\section*{Diffusive-to-ballistic crossover of a nanocontact}

A probe tip touching a metal film is modelled as a circular opening of radius $a$ in a thin, flat, insulating screen. The screen lies in the plane $z=0$ and separates two half-spaces filled with the same metal. The resistance follows one law when the opening is much wider than the mean free path $l$, and another when it is much narrower. This tutorial derives both laws, the radius at which they give equal values, and the way each depends on scattering.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item The metal has one isotropic band with twofold spin degeneracy. Its Fermi surface is a sphere of radius $k_F$, on which the speed is $v_F$.
\item The electrons are degenerate: $-\partial f_0/\partial E$, with $f_0$ the Fermi function, acts as a delta function at the Fermi energy $E_F$.
\item Scattering is described by a relaxation time $\tau$ that depends on energy alone. The mean free path is $l=v_F\tau$, taken at $E_F$.
\item The response is linear in the voltage $V$, and $k_Fa\gg1$, so that electrons follow classical trajectories through the opening.
\item The opening transmits every electron that reaches it. The screen transmits none.
\end{enumerate}

The electron charge is $-e$ with $e>0$. Voltages refer to the electrochemical potential $\bar\mu$ through $\Phi=-\bar\mu/e$. Far from the opening, $\Phi=+V/2$ on the left ($z<0$) and $\Phi=-V/2$ on the right ($z>0$). Current $I$ is positive towards $+z$, and $R=V/I$.

\subsection*{2. The product of resistivity and mean free path}

The density of states per volume, with spin, follows from the density $2/(2\pi)^3$ of states in wave-vector space. A shell of radius $k$ has volume $4\pi k^2\,dk$, and $dE=\hbar v\,dk$. At the Fermi energy this gives
\begin{equation}
g=\frac{k_F^2}{\pi^2\hbar v_F}.
\end{equation}

Let a uniform field $\mathcal E=-d\Phi/dz$ act in the bulk metal. To first order, the steady Boltzmann equation reads
\begin{equation}
-e\mathcal E\,v_z\,\frac{\partial f_0}{\partial E}=-\frac{\delta f}{\tau},
\qquad
\delta f=e\mathcal E\,\tau v_z\,\frac{\partial f_0}{\partial E}.
\end{equation}
The current density is the sum of $-e v_z\,\delta f$ over all states. With the delta function of premise 2,
\begin{equation}
j=e^2g\tau v_F^2\,\langle\cos^2\theta\rangle\,\mathcal E,
\qquad
\langle\cos^2\theta\rangle=\frac12\int_0^{\pi}\cos^2\theta\,\sin\theta\,d\theta=\frac13 .
\end{equation}
Hence the conductivity is $\sigma=1/\rho=e^2gv_Fl/3$, and
\begin{equation}
\rho l=\frac{3}{e^2gv_F}=\frac{3\pi^2\hbar}{e^2k_F^2}.
\end{equation}
The right-hand side contains no scattering time. At fixed $k_F$, a change of scattering alters $\rho$ and $l$ in inverse proportion.

\subsection*{3. Wide opening: the Maxwell resistance}

For $a\gg l$, Ohm's law holds locally: $\mathbf j=-\sigma\nabla\Phi$. Charge conservation, $\nabla\cdot\mathbf j=0$, then gives $\nabla^2\Phi=0$ in each half-space.

Reflection in the plane $z=0$ combined with reversal of $V$ leaves the problem unchanged, so $\Phi(r,-z)=-\Phi(r,z)$, where $r$ is the distance from the axis. Continuity in the opening then requires $\Phi=0$ there. The right half-space therefore has these boundary conditions:
\begin{itemize}
\item $\Phi=0$ for $z=0$, $r<a$;
\item $\partial\Phi/\partial z=0$ for $z=0$, $r>a$, since no current enters the screen;
\item $\Phi\to-V/2$ at large distance.
\end{itemize}

Oblate spheroidal coordinates fit this geometry:
\begin{equation}
z=a\xi\eta,\qquad r=a\sqrt{(1+\xi^2)(1-\eta^2)},\qquad \xi\ge0,\quad 0\le\eta\le1 .
\end{equation}
The opening is the surface $\xi=0$, and the screen is the surface $\eta=0$. Elimination of $\eta$ gives
\begin{equation}
\xi^2=\frac{r^2+z^2-a^2+\sqrt{(r^2+z^2-a^2)^2+4a^2z^2}}{2a^2}.
\end{equation}
The scale factors are
\begin{equation}
h_\xi=a\sqrt{\frac{\xi^2+\eta^2}{1+\xi^2}},\quad
h_\eta=a\sqrt{\frac{\xi^2+\eta^2}{1-\eta^2}},\quad
h_\varphi=a\sqrt{(1+\xi^2)(1-\eta^2)} .
\end{equation}
For a potential that depends on $\xi$ alone, Laplace's equation is $\partial_\xi[(h_\eta h_\varphi/h_\xi)\,\partial_\xi\Phi]=0$. Since $h_\eta h_\varphi/h_\xi=a(1+\xi^2)$, it becomes
\begin{equation}
\frac{d}{d\xi}\left[(1+\xi^2)\frac{d\Phi}{d\xi}\right]=0 .
\end{equation}
Two integrations, with $\Phi=0$ at $\xi=0$ and $\Phi\to-V/2$ as $\xi\to\infty$, give
\begin{equation}
\Phi=-\frac{V}{\pi}\arctan\xi .
\end{equation}
The condition on the screen is met as well, because the normal direction there is that of $\eta$, on which $\Phi$ does not depend.

This solution is unique among those with finite dissipation. The difference $w$ of two solutions satisfies Laplace's equation, vanishes on the opening, has zero normal derivative on the screen and tends to zero far away. Green's theorem then gives $\int|\nabla w|^2\,d^3r=0$, so $w=0$.

The current is found at the opening. At fixed $r<a$ and $z\to0^+$, $\eta\to\sqrt{1-r^2/a^2}$, so $\partial\xi/\partial z\to1/\sqrt{a^2-r^2}$. The current density is
\begin{equation}
j_z(r)=-\sigma\left.\frac{\partial\Phi}{\partial z}\right|_{z=0^+}=\frac{\sigma V}{\pi\sqrt{a^2-r^2}} .
\end{equation}
It diverges at the rim, but its integral is finite:
\begin{equation}
I=\int_0^a j_z(r)\,2\pi r\,dr=2\sigma V\int_0^a\frac{r\,dr}{\sqrt{a^2-r^2}}=2\sigma aV .
\end{equation}
The Maxwell resistance is therefore
\begin{equation}
R_M=\frac{\rho}{2a}.
\end{equation}

\subsection*{4. Narrow opening: the Sharvin resistance}

For $a\ll l$, electrons cross the region of the opening without scattering. From a point at distance $d\gg a$, in a direction at angle $\theta$ to the axis, the opening subtends the solid angle $\pi a^2\cos\theta/d^2$ to leading order. With $d$ of order $l$, the fraction of directions that lead through the opening vanishes as $a/l\to0$. The limiting premise is therefore that electrons arriving at the opening have the equilibrium distribution of the side from which they come.

The electrochemical potentials are $E_F-eV/2$ on the left and $E_F+eV/2$ on the right. To first order, the occupations differ by
\begin{equation}
f_R-f_L=eV\left(-\frac{\partial f_0}{\partial E}\right).
\end{equation}
Electrons at one energy, distributed evenly over all directions, strike one side of a surface with a flux per area equal to their density times $v$ times
\begin{equation}
\frac12\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta=\frac14 .
\end{equation}
The excess electrons come from the right and move towards $-z$. Their negative charge makes the current positive:
\begin{equation}
j=e\int\frac{g(E)v(E)}{4}\,(f_R-f_L)\,dE=\frac{e^2gv_F}{4}\,V .
\end{equation}
Multiplication by the area $\pi a^2$ and use of $e^2gv_F=3/(\rho l)$ give the Sharvin resistance
\begin{equation}
R_S=\frac{4}{\pi a^2e^2gv_F}=\frac{4\rho l}{3\pi a^2}.
\end{equation}
Substitution of $\rho l$ from Section 2, with $h=2\pi\hbar$, yields
\begin{equation}
\frac1{R_S}=\frac{2e^2}{h}\left(\frac{k_Fa}{2}\right)^2 .
\end{equation}
The mean free path has dropped out. The Sharvin resistance depends on the size of the Fermi sphere and on the radius of the opening, whereas $R_M$ is proportional to $1/l$ at fixed $k_F$ and $a$.

\subsection*{5. The crossover radius}

The ratio of the two resistances is
\begin{equation}
\frac{R_S}{R_M}=\frac{8l}{3\pi a}.
\end{equation}
It equals one at the crossover radius
\begin{equation}
a_\times=\frac{8l}{3\pi}.
\end{equation}
Below $a_\times$ the Sharvin expression is the larger, and above it the Maxwell expression. At $a_\times$ the ratio $l/a$ is $3\pi/8$, so neither $a\gg l$ nor $a\ll l$ is satisfied. The crossover radius is thus the intersection of two limiting laws continued towards each other.

A simple interpolation that keeps both leading terms is their sum,
\begin{equation}
R_\Sigma=R_M+R_S=\frac{\rho}{2a}\left(1+\frac{a_\times}{a}\right).
\end{equation}
For $a/l\to\infty$ the ratio $R_\Sigma/R_M$ tends to one, and for $a/l\to0$ so does $R_\Sigma/R_S$. Between these limits, the sum is an assumed model. Its logarithmic slope shows how the dependence on radius changes:
\begin{equation}
\frac{d\ln R_\Sigma}{d\ln a}=-\frac{a+2a_\times}{a+a_\times}.
\end{equation}
The slope is $-2$ in the narrow limit, $-3/2$ at $a_\times$ and $-1$ in the wide limit.

The sum also separates the two terms when scattering is varied at fixed $a$ and $k_F$. Since $\rho l$ is then constant, $R_\Sigma$ is a straight line in $\rho$. Its slope is $1/(2a)$, and its intercept at $\rho=0$ is $R_S$.

\subsection*{6. Numerical illustration: a metal nanocontact at 4 K}

Take a model metal with an assumed Fermi wave number of 12 nm$^{-1}$ and an assumed mean free path of 100 nm at 4 K. For the check of degeneracy, assume also a parabolic band with the free-electron mass $m_e$. Then $E_F=\hbar^2k_F^2/(2m_e)$ is 5.49 eV, and $k_BT/E_F$ is 6.28 × 10⁻⁵, which supports premise 2.

The formula of Section 2 gives $\rho l$ = 845 $\Omega\,$nm$^2$. Division by $l$ gives $\rho$ = 8.45 $\Omega\,$nm. The crossover radius is
\begin{equation}
a_\times=\frac{8l}{3\pi}=84.9\ \text{nm}.
\end{equation}

The table compares a narrow contact, one at the crossover radius and a wide one. For the narrowest, $k_Fa$ is 120, in keeping with premise 4.

\begin{center}
\begin{tabular}{cccc}
$a$ (nm) & $R_M$ ($\Omega$) & $R_S$ ($\Omega$) & $R_\Sigma$ ($\Omega$)\\
\hline
10 & 0.422 & 3.59 & 4.01\\
84.9 & 0.0498 & 0.0498 & 0.0995\\
1000 & 0.00422 & 3.59 × 10⁻⁴ & 0.00458
\end{tabular}
\end{center}

If added defects halve the mean free path at fixed $k_F$, the Maxwell term of the 10 nm contact doubles to 0.845 $\Omega$, while its Sharvin term remains 3.59 $\Omega$. The crossover radius falls to 42.4 nm. These values belong to the model metal with the assumed parameters.

The radius $a$ of the opening is varied in the plot, which shows $R_M$, $R_S$ and their sum $R_\Sigma$ at fixed $k_F$ = 12 nm$^{-1}$ and the original mean free path $l$ = 100 nm. The two limiting laws cross at $a_\times$ = 84.9 nm, where the sum is twice either term. Away from the crossing, the sum approaches the Sharvin line towards small radii and the Maxwell line towards large ones.

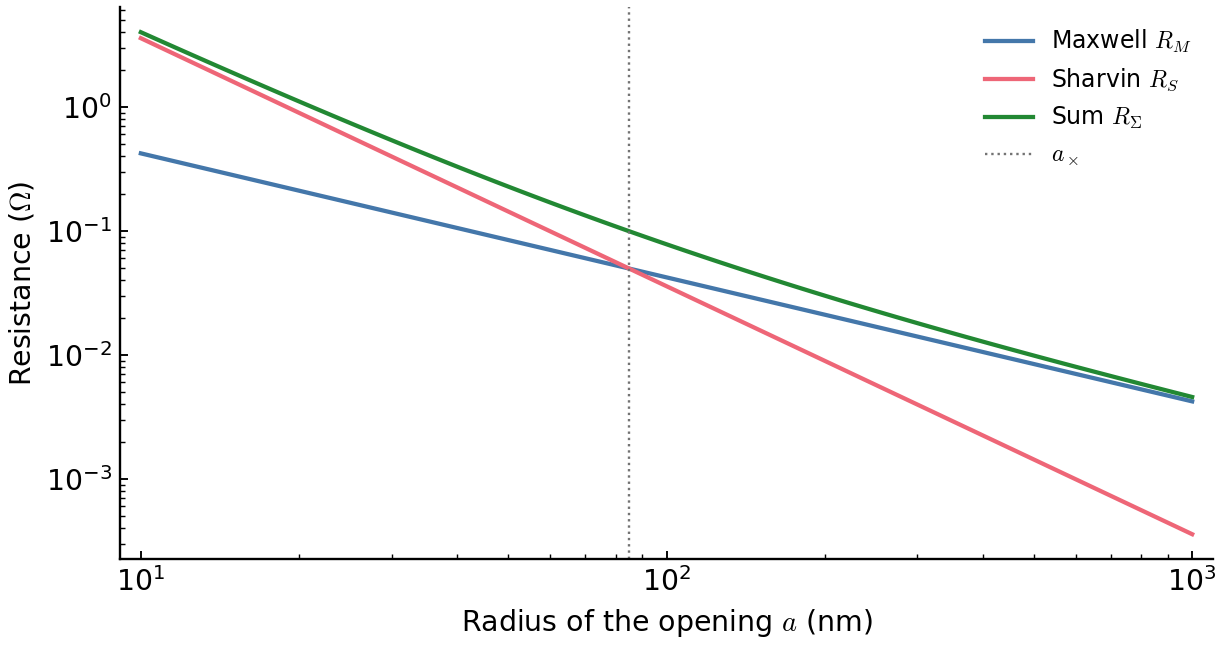

